# Can a sharp peak cancel a gentle slope?

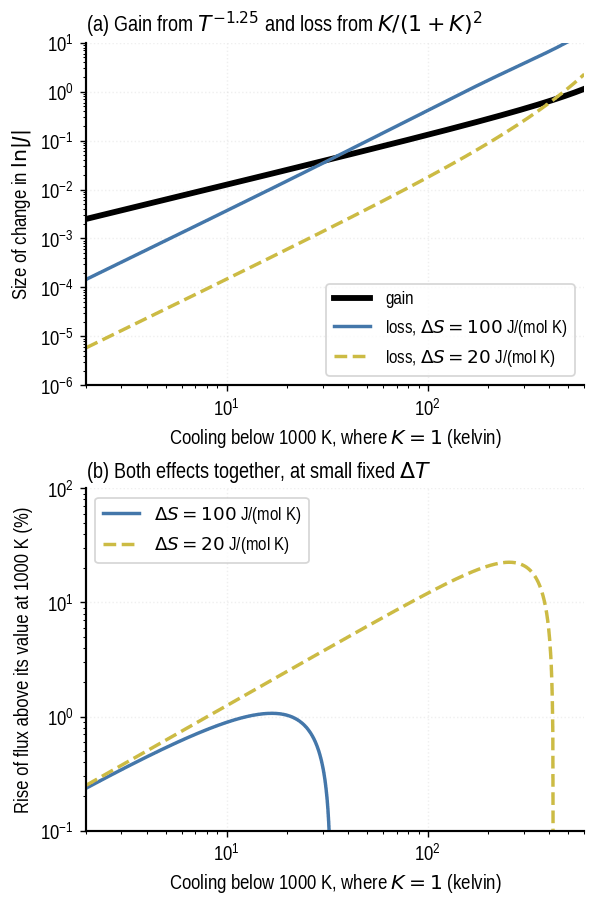

*A gas picks up a solid at the hot end of a tube and sets it down at the cold end, one gas molecule replacing another. The flux $J$ is limited by diffusion. Two model reactions, with entropies $\Delta S$ of 20 and 100 J/(mol K), both have equilibrium constant $K=1$ at 1000 K. Emeka and Leilani ask whether to run the tube colder.*

**Emeka:** For the blue reaction, I'd stay at 1000 K. The factor $K/(1+K)^2$ is greatest at $K=1$, and a large entropy makes $K$ run away quickly on cooling. Panel (a) shows the blue loss far above the dashed one. Raise $\Delta S$ further and the loss will beat the gain from the first kelvin.

**Leilani:** I read the same panel as saying that some cooling always pays, whatever the entropy.

**Emeka:** Where does the gain come from?

**Leilani:** At a fixed small temperature difference between the ends, colder gas diffuses more slowly, but the equilibrium responds more strongly to that difference. The model's net result is $T^{-1.25}$.

## The slopes decide

**Leilani:** Follow the lines in (a) from 2 to 20 K of cooling. How many decades does each one climb?

**Emeka:** Black climbs one, blue two. So does the dashed line.

**Leilani:** So the gain grows as the cooling $d$, the loss as $d^2$. That is what leaving the top of a smooth peak costs: nothing to first order. More entropy lifts the loss line but doesn't tilt it. Go far enough left and black is on top again.

**Emeka:** Then I was wrong about the first kelvin. A larger entropy only pushes the crossing to smaller $d$. Is the crossing the best place to run?

**Leilani:** There the two cancel, and you're back to the flux at 1000 K. Write the net change in $\ln|J|$ as $ad-bd^2$. It vanishes at $d=a/b$ and is greatest at $d=a/(2b)$.

**Emeka:** Halfway to the crossing. In (b), the blue curve plunges just beyond 30 K, and its top is indeed at about half that. The height should follow too: at the halfway point the loss has eaten half the gain. So I read the black line in (a) at that cooling, halve it, and get the blue summit in (b).

## Where halfway fails

**Emeka:** The dashed curve doesn't obey. It plunges a little above 400 K, but its top is nearer 250 K than 200 K.

**Leilani:** Look at the right-hand side of (a). Beyond about 100 K the black and dashed lines bend upwards, the dashed one more strongly, so that its loss becomes steeper than $d^2$. More of its cost comes late, so the best cooling lies past halfway.

**Emeka:** So for blue, $K=1$ is a good working rule, and its summit tells me how little I lose by using it. For the dashed reaction, I'd be giving up a flux more than 20% higher.